# A causal Kohn-Sham potential and kernel for stretched H₂

## Problem

A stretched H₂ molecule with fixed nuclei is described in a minimal basis of two orthonormal orbitals, one on each atom. Its two electrons form a spin singlet. The model has two assumed parameters: the hopping energy between the atoms, $J$ = 1 eV, and the repulsion between two electrons on the same atom, $U$ = 6 eV. All other electron-electron integrals are set to zero.

An electric field along the bond shifts the orbital energy of atom 1 by $+v/2$ and that of atom 2 by $-v/2$. The potential $v$ therefore couples to a single density variable, $\hat n=(\hat n_1-\hat n_2)/2$, which counts the electrons transferred from atom 2 to atom 1. In the basis of the three singlets (both electrons on atom 1, one on each atom, both on atom 2),

$$
\hat H(v)=\begin{pmatrix}U+v&-\sqrt2J&0\\-\sqrt2J&0&-\sqrt2J\\0&-\sqrt2J&U-v\end{pmatrix},\qquad
\hat n=\begin{pmatrix}1&0&0\\0&0&0\\0&0&-1\end{pmatrix}.
$$

A static field sets $v=v_0$ = −2 eV, and the molecule starts in its ground state.

The Kohn-Sham system is the same model with $U=0$, driven by a potential $v_s$ chosen to reproduce the density $n=\langle\hat n\rangle$ of the molecule at each time. What remains of $v_s$ after subtracting the applied potential and the Hartree (mean electrostatic) potential is the exchange-correlation potential $v_{xc}$. Its derivative with respect to the density is the kernel $f$.

**(a)** Construct an action functional whose derivative is $v_{xc}$.

**(b)** Show that the resulting potential responds causally, and derive the equation that links the retarded responses of the molecule and the Kohn-Sham system.

**(c)** Find $v_{xc}$ in the ground state, and find the kernel.

**(d)** Compute the excitation energies from this kernel and from its static value.

**(e)** An added potential drives the density through the pulse $\delta n(t)=\eta\cos^2[\pi(t-t_c)/T]$ for $|t-t_c|\le T/2$, with $\delta n=0$ at other times and $t_c>T/2$. The height is $\eta$ = 0.001 and the duration is 0.4 fs. Find the change of $v_{xc}$ before and after the pulse, to first order in $\eta$.

**Conventions.** Each time variable stands for the physical time divided by $\hbar$. Times then have the unit eV⁻¹, with 1 eV⁻¹ corresponding to 0.658 fs, and actions are pure numbers. The pulse duration becomes $T$ = 0.608 eV⁻¹. A retarded kernel is transformed as $k^R(E)=\int dt\,e^{iEt}k^R(t)$, where $E$ approaches the real axis from above.

## Solution

### Step 1. The causality paradox

Suppose that a functional $A[n]$ on the ordinary time axis had the derivative $\delta A/\delta n(t)=v(t)$. Second derivatives commute, so

$$
\frac{\delta v(t)}{\delta n(t')}=\frac{\delta^2A}{\delta n(t')\,\delta n(t)}=\frac{\delta v(t')}{\delta n(t)} .
$$

If the potential is causal, it does not depend on later densities, and the left side vanishes for $t'>t$. The symmetry then makes it vanish for $t'<t$ too. Such a functional cannot generate a potential that is causal and also remembers earlier densities. The same argument applies to $v_{xc}$, and step 5 shows that $v_{xc}$ of this molecule does have memory. We therefore need a time domain on which a symmetric kernel can produce a causal response.

### Step 2. The Legendre transform on the contour

Let a complex time $z$ run along a contour $C$ made of four pieces, in this order:

1. a vertical leg from $i\beta/2$ down to $0$;
2. a forward branch along the real axis from $0$ to a time $t_m$ later than all times of interest;
3. a backward branch from $t_m$ to $0$;
4. a vertical leg from $0$ down to $-i\beta/2$.

The potential $v(z)$ may take different values on the two real branches. Define

$$
\tilde A[v]=i\ln\operatorname{Tr}\,\mathcal T_C\exp\!\left[-i\int_C dz\,\hat H\big(v(z)\big)\right],
$$

where $\mathcal T_C$ places operators that come later on $C$ to the left, and the trace runs over the three singlets. With $v=v_0$, each vertical leg contributes the factor $e^{-\beta\hat H/2}$. The limit $\beta\to\infty$, taken after differentiating, then selects the ground state, which step 4 shows to be nondegenerate.

A change $\delta v(z)$ inserts $-i\hat n\,\delta v(z)$ into the ordered product. The factor $-i$ cancels the $i$ in front of the logarithm, so

$$
\frac{\delta\tilde A}{\delta v(z)}=\frac{\operatorname{Tr}\mathcal T_C\big[\hat n(z)\,e^{-i\int_C\hat H}\big]}{\operatorname{Tr}\mathcal T_C\,e^{-i\int_C\hat H}}\equiv n(z). \tag{1}
$$

Call a potential *physical* if it is the same on both real branches and equals $v_0$ on the legs. For such a potential the evolution beyond the time $t$ cancels between the branches, and $n(z)$ is the ordinary expectation value $n(t)$ on both.

We take as a premise that the map from $v(z)$ to $n(z)$ can be inverted near the initial state, for the molecule and for the Kohn-Sham system. Step 5 constructs both inverses to first order. The Legendre transform

$$
A[n]=-\tilde A[v]+\int_C dz\,n(z)\,v(z),\qquad v=v[n],
$$

is then a functional of the density. By (1), its variation is $\delta A=\int_C dz\,(-n\,\delta v+n\,\delta v+v\,\delta n)$. The terms in $\delta v$ cancel, leaving

$$
\frac{\delta A}{\delta n(z)}=v(z). \tag{2}
$$

The same construction with $U=0$ gives a functional $A_s[n]$ with $\delta A_s/\delta n(z)=v_s(z)$.

The atoms hold $1+n$ and $1-n$ electrons, so the Hartree energy is $\tfrac U2[(1+n)^2+(1-n)^2]=U+Un^2$. Dropping the constant, we define the Hartree action and the exchange-correlation action by

$$
A_H=\frac w2\int_C dz\,n(z)^2,\qquad w=2U,\qquad A=A_s-A_H-A_{xc}.
$$

Differentiating the last relation and using (2) answers part (a):

$$
v_s(z)=v(z)+w\,n(z)+v_{xc}(z),\qquad v_{xc}(z)=\frac{\delta A_{xc}}{\delta n(z)}. \tag{3}
$$

The derivative is taken with the two branches independent. The physical density is inserted afterwards.

### Step 3. From symmetric kernels to causal ones

Differentiating (1) once more gives the contour response function, and differentiating $v_{xc}$ gives the contour kernel:

$$
\chi(z,z')=\frac{\delta n(z)}{\delta v(z')}=-i\big[\langle\mathcal T_C\,\hat n(z)\hat n(z')\rangle-n(z)n(z')\big],\qquad
f(z,z')=\frac{\delta v_{xc}(z)}{\delta n(z')}. \tag{4}
$$

Both are second derivatives, so both are symmetric in $z$ and $z'$. Let $\chi_s$ be the response function of the Kohn-Sham system, and let a product of kernels mean integration over $C$. The two systems share their density, so $\delta n=\chi\,\delta v=\chi_s\,\delta v_s$. From (3), $\delta v_s=\delta v+(w+f)\,\delta n$. Combining these relations gives the contour Dyson equation in two equivalent forms:

$$
\chi=\chi_s+\chi_s(w+f)\chi,\qquad w+f=\chi_s^{-1}-\chi^{-1}. \tag{5}
$$

Step 5 shows that each kernel here has the structure

$$
k(z,z')=k^\delta(z,z')+\theta_C(z,z')\,k^>(z,z')+\theta_C(z',z)\,k^<(z,z').
$$

The step function $\theta_C(z,z')$ is 1 if $z$ comes later on $C$ than $z'$, and 0 if it comes earlier. The functions $k^>$ and $k^<$ depend on the values of the two times and not on their branches. The local part $k^\delta$ consists of the contour delta function $\delta_C=\partial_z\theta_C$ and its derivatives. It acts in the same way on both real branches, because $d/dz=d/dt$ on each.

Apply $k$ to a physical variation $u$, meaning one that is equal on the real branches and zero on the legs. For $z$ at time $t$ on the forward branch,

$$
\int_C dz'\,k\,u=k^\delta u+\int_0^t dt'\,k^>u+\int_t^{t_m}dt'\,k^<u+\int_{t_m}^0dt'\,k^<u .
$$

The last integral is the backward branch. It cancels the whole contribution from $t'>t$ and leaves

$$
\int_C dz'\,k\,u=k^\delta u+\int_0^t dt'\,\big(k^>-k^<\big)\,u .
$$

For $z$ on the backward branch, the times $t'>t$ carry $k^>$ on both branches and cancel in the same way, with the same result. For $z$ on a leg, the two real branches cancel completely. Thus $k$ turns a physical variation into another physical variation, and acts on it as the retarded kernel

$$
k^R(t,t')=k^\delta(t,t')+\theta(t-t')\big[k^>(t,t')-k^<(t,t')\big]. \tag{6}
$$

Applying two kernels in succession gives the Langreth rule $(k_1k_2)^R=k_1^Rk_2^R$, where the product on the right is an integral over ordinary time. Equation (5) therefore reduces to

$$
\chi^R=\chi_s^R+\chi_s^R\,(w+f^R)\,\chi^R,\qquad f^R=f^\delta+\theta(t-t')\,(f^>-f^<). \tag{7}
$$

This answers part (b) and resolves the paradox. The symmetry belongs to $f$, which describes a change of the density at one point of the contour. A physical change acts on two points at once, one on each branch, and their combined effect is the causal kernel $f^R$.

### Step 4. The ground state and its potential

The eigenvalues $\varepsilon_k$ of $\hat H(v_0)$ are the roots of its characteristic equation,

$$
\varepsilon\big[(\varepsilon-U)^2-v_0^2\big]-4J^2(\varepsilon-U)=0 .
$$

The first and third rows of the matrix give eigenvectors proportional to $(p_k,1,q_k)$, with

$$
p_k=\frac{\sqrt2J}{U+v_0-\varepsilon_k},\qquad q_k=\frac{\sqrt2J}{U-v_0-\varepsilon_k},\qquad N_k=1+p_k^2+q_k^2 .
$$

The matrix elements of the density with the normalised ground state are $M_k=\langle k|\hat n|0\rangle=(p_0p_k-q_0q_k)/\sqrt{N_0N_k}$.

| $k$ | $\varepsilon_k$ (eV) | $p_k$ | $q_k$ | $M_k$ |
|---|---|---|---|---|
| 0 | -0.660 | 0.3035 | 0.1633 | 0.05848 |
| 1 | 4.403 | −3.507 | 0.3932 | −0.2909 |
| 2 | 8.257 | −0.3322 | −5.506 | 0.1346 |

The ground state is nondegenerate, and its density is $n_0=M_0$ = 0.05848.

In the Kohn-Sham system both electrons occupy the lower eigenstate of the one-electron Hamiltonian

$$
\hat h=\begin{pmatrix}v_s/2&-J\\-J&-v_s/2\end{pmatrix}.
$$

Its level spacing is $\Omega_s=\sqrt{4J^2+v_s^2}$, and the doubly occupied lower level has $n=-v_s/\Omega_s$. Setting $n=n_0$ and solving for the potential gives

$$
v_s=-\frac{2Jn_0}{\sqrt{1-n_0^2}} .
$$

The values are $v_s$ = -0.117 eV and $\Omega_s$ = 2.003 eV. With $w$ = 12 eV, equation (3) gives the first answer to part (c):

$v_{xc}=v_s-v_0-wn_0$ = (-0.117 eV) − (−2 eV) − (0.702 eV) = **1.181 eV**.

### Step 5. The kernel

Insert the eigenstates between the two density operators in (4). The ground-state term cancels $n_0^2$. Each excited state contributes a term with excitation energy $\Omega_k=\varepsilon_k-\varepsilon_0$ and weight $a_k=2\Omega_kM_k^2$:

$$
\chi=a_1g_{\Omega_1}+a_2g_{\Omega_2},\qquad
g_\Omega(z,z')=-\frac{i}{2\Omega}\Big[\theta_C(z,z')\,e^{-i\Omega(z-z')}+\theta_C(z',z)\,e^{i\Omega(z-z')}\Big].
$$

In the Kohn-Sham system, $\hat n$ is a one-electron operator and so promotes one electron across the spacing $\Omega_s$. The squared matrix element is $J^2/\Omega_s^2$ for each spin. Hence $\chi_s=a_sg_{\Omega_s}$ with $a_s=4J^2/\Omega_s$.

| Transition | Energy (eV) | Weight (eV) |
|---|---|---|
| Molecule, $0\to1$ | 5.063 | 0.8568 |
| Molecule, $0\to2$ | 8.917 | 0.3233 |
| Kohn-Sham | 2.003 | 1.997 |

To use (5) we must invert these functions on the contour. The function $g_\Omega$ is continuous at $z=z'$, and its slope jumps there by $-1$. With $L=-\partial_z^2$ it therefore obeys

$$
(L-\Omega^2)\,g_\Omega=\delta_C .
$$

It also decays along both legs, whereas each homogeneous solution $e^{\pm i\Omega z}$ grows without bound along one of them. Among functions that vanish at both far ends of $C$, we thus have $g_\Omega=(L-\Omega^2)^{-1}$. Both response functions are rational functions of the one operator $L$, and they can be inverted by ordinary algebra.

Define the total weight and two weighted means,

$$
S=a_1+a_2,\qquad \Omega_m^2=\frac{a_1\Omega_1^2+a_2\Omega_2^2}{S},\qquad \Omega_f^2=\frac{a_1\Omega_2^2+a_2\Omega_1^2}{S}.
$$

Putting the two terms of $\chi$ over a common denominator gives

$$
\chi=\frac{S\,(L-\Omega_f^2)}{(L-\Omega_1^2)(L-\Omega_2^2)} .
$$

Polynomial division of the reciprocal, with $\Omega_m^2+\Omega_f^2=\Omega_1^2+\Omega_2^2$, yields

$$
\chi^{-1}=\frac{L-\Omega_m^2}{S}-\frac{b}{L-\Omega_f^2},\qquad
b=\frac{(\Omega_f^2-\Omega_1^2)(\Omega_2^2-\Omega_f^2)}{S}.
$$

Both weights are positive, so $\Omega_f$ lies between $\Omega_1$ and $\Omega_2$, and $b>0$. The Kohn-Sham inverse is $\chi_s^{-1}=(L-\Omega_s^2)/a_s$. Subtracting as in (5) gives the contour kernel

$$
f=\big(f_0-f_2\,\partial_z^2\big)\,\delta_C+b\,g_{\Omega_f},\qquad
f_0=\frac{\Omega_m^2}{S}-\frac{\Omega_s^2}{a_s}-w,\qquad f_2=\frac1{a_s}-\frac1S . \tag{8}
$$

This kernel is symmetric, and it has the structure used in step 3. Its local part $f^\delta$ is the first term, which includes a second derivative of the delta function. Its other two parts are

$$
f^>=-\frac{ib}{2\Omega_f}\,e^{-i\Omega_f(z-z')},\qquad f^<=-\frac{ib}{2\Omega_f}\,e^{i\Omega_f(z-z')} .
$$

Their difference at real times is $-(b/\Omega_f)\sin\Omega_f(t-t')$. By (6), a physical density change therefore produces

$$
\delta v_{xc}(t)=f_0\,\delta n(t)-f_2\,\frac{d^2\delta n}{dt^2}-\frac{b}{\Omega_f}\int_0^t dt'\,\sin\!\big[\Omega_f(t-t')\big]\,\delta n(t'). \tag{9}
$$

The integral is the memory: it runs over the past of the density. Transforming (9) gives

$$
f^R(E)=f_0+f_2E^2+\frac{b}{E^2-\Omega_f^2}. \tag{10}
$$

The tabulated energies and weights give $S$ = 1.180 eV, $\Omega_m^2$ = 40.40 eV² and $\Omega_f^2$ = 64.75 eV². The four constants that complete part (c) are:

- $f_0$ = 34.23 eV − 2.01 eV − 12 eV = **20.22 eV**
- $f_2$ = 0.501 eV⁻¹ − 0.847 eV⁻¹ = **-0.347 eV⁻¹**
- $b$ = (39.12 eV²)(14.76 eV²)/(1.180 eV) = **489 eV³**
- $\Omega_f$ = **8.047 eV**

Each term of (10) has the unit eV, as a potential per transferred electron must.

The static value is $f^R(0)=f_0-b/\Omega_f^2$ = 12.67 eV. It must equal the slope of the ground-state $v_{xc}$ against $n$, which provides a check. Repeating step 4 with $v_0$ raised and lowered by 0.001 eV, and dividing the change of $v_{xc}$ by the change of $n$, gives 12.67 eV.

### Step 6. Excitation energies

The initial state is stationary, so the time integrals in (7) become products after the transformation. With $\chi_s^R(E)=a_s/(E^2-\Omega_s^2)$, equation (7) reads

$$
\frac1{\chi^R(E)}=\frac{E^2-\Omega_s^2}{a_s}-w-f^R(E).
$$

The excitation energies are the poles of $\chi^R$, so they solve

$$
E^2=\Omega_s^2+a_s\big[w+f^R(E)\big]. \tag{11}
$$

If the kernel is replaced by a constant, (11) is linear in $E^2$ and gives one excitation. Choosing the constant $f^R(0)$ defines the adiabatic approximation. With the full kernel (10), multiplication by $E^2-\Omega_f^2$ turns (11) into a quadratic equation in $E^2$, which gives two. The answers to part (d) are:

| Interaction used in (11) | Positive roots (eV) |
|---|---|
| None | 2.003 |
| Hartree, $w$ | 5.289 |
| Adiabatic, $w+f^R(0)$ | 7.298 |
| Full, $w+f^R(E)$ | 5.063 and 8.917 |

The full kernel returns the two excitation energies of step 5. The adiabatic root lies between them and matches neither. The Kohn-Sham response has a single transition, and the local terms of (10) leave (11) linear in $E^2$. The second root therefore comes from the memory term $\theta(t-t')(f^>-f^<)$.

### Step 7. The potential before and after the pulse

Outside the pulse, $\delta n$ and its derivatives vanish, so the local terms of (9) drop out. The pulse is even about $t_c$, and its effect is fixed by one integral. With $s=t'-t_c$, $\kappa=2\pi/T$ and $\cos^2(\pi s/T)=(1+\cos\kappa s)/2$,

$$
P=\int_{-T/2}^{T/2}ds\;\eta\cos^2\!\Big(\frac{\pi s}{T}\Big)\cos\Omega_fs
=\frac{\eta\,\kappa^2\sin(\Omega_fT/2)}{\Omega_f\,(\kappa^2-\Omega_f^2)} .
$$

Here $\kappa$ = 10.34 eV and $\Omega_fT/2$ = 2.445, which give $P$ = 2.02 × 10⁻⁴ eV⁻¹.

**After the pulse**, the integral in (9) covers the whole pulse. Expand $\sin\Omega_f(t-t_c-s)$ with the difference formula. The part odd in $s$ integrates to zero, leaving

$$
\delta v_{xc}(t)=-V\sin\Omega_f(t-t_c),\qquad V=\frac{bP}{\Omega_f},\qquad t>t_c+T/2 .
$$

The amplitude is

$V$ = (489 eV³)(2.02 × 10⁻⁴ eV⁻¹)/(8.047 eV) = **12.3 meV**,

and the period in physical time is $2\pi\hbar/\Omega_f$ = 0.514 fs.

The exchange-correlation potential keeps oscillating although the density has returned to $n_0$. The adiabatic approximation, $\delta v_{xc}=f^R(0)\,\delta n$, gives zero at these times. Since $\chi_s^{-1}$ is local in time, $\delta v_s$ also vanishes after the pulse. Equation (3) then requires $\delta v=-\delta v_{xc}$: to hold the density at $n_0$, the applied potential has to go on oscillating with the amplitude $V$.

**Before the pulse**, take $z$ at time $t<t_c-T/2$ on the forward branch. Both copies of the pulse come later on the contour, so both enter through $f^<$. The forward branch contributes

$$
\int dt'\,f^<(t,t')\,\delta n(t')=-\frac{iV}{2}\,e^{i\Omega_f(t-t_c)} .
$$

This term has the modulus $V/2$ = 6.15 meV. Taken alone, it would be a potential that precedes its cause. The backward branch contributes the same integral with its limits reversed, and the sum is

$$
\delta v_{xc}(t)=0,\qquad t<t_c-T/2 .
$$

This completes part (e). For the two-orbital singlet model, started in its nondegenerate ground state and treated to first order in the density change, the symmetric contour kernel (8) gives no potential before the pulse and an oscillation of amplitude 12.3 meV after it.

Step 7 is illustrated by plotting $\delta v_{xc}$ from (9) at all times, for the pulse of height $\eta$ = 0.001 and duration 0.4 fs, together with the adiabatic result $f^R(0)\,\delta n$. Both vanish before the pulse, but the adiabatic potential ends with it, whereas the full potential goes on oscillating with the amplitude 12.3 meV and the period 0.514 fs. The jumps at the edges of the pulse come from the local term in $f_2$, because $d^2\delta n/dt^2$ is discontinuous there.

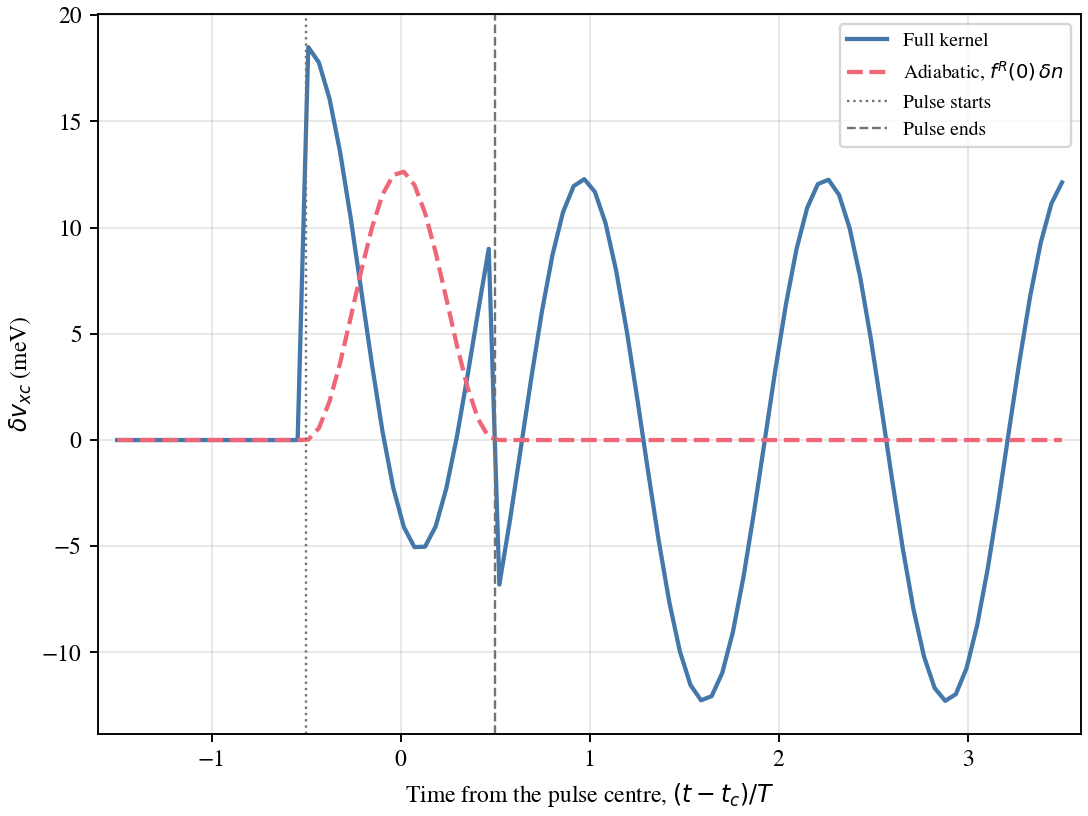

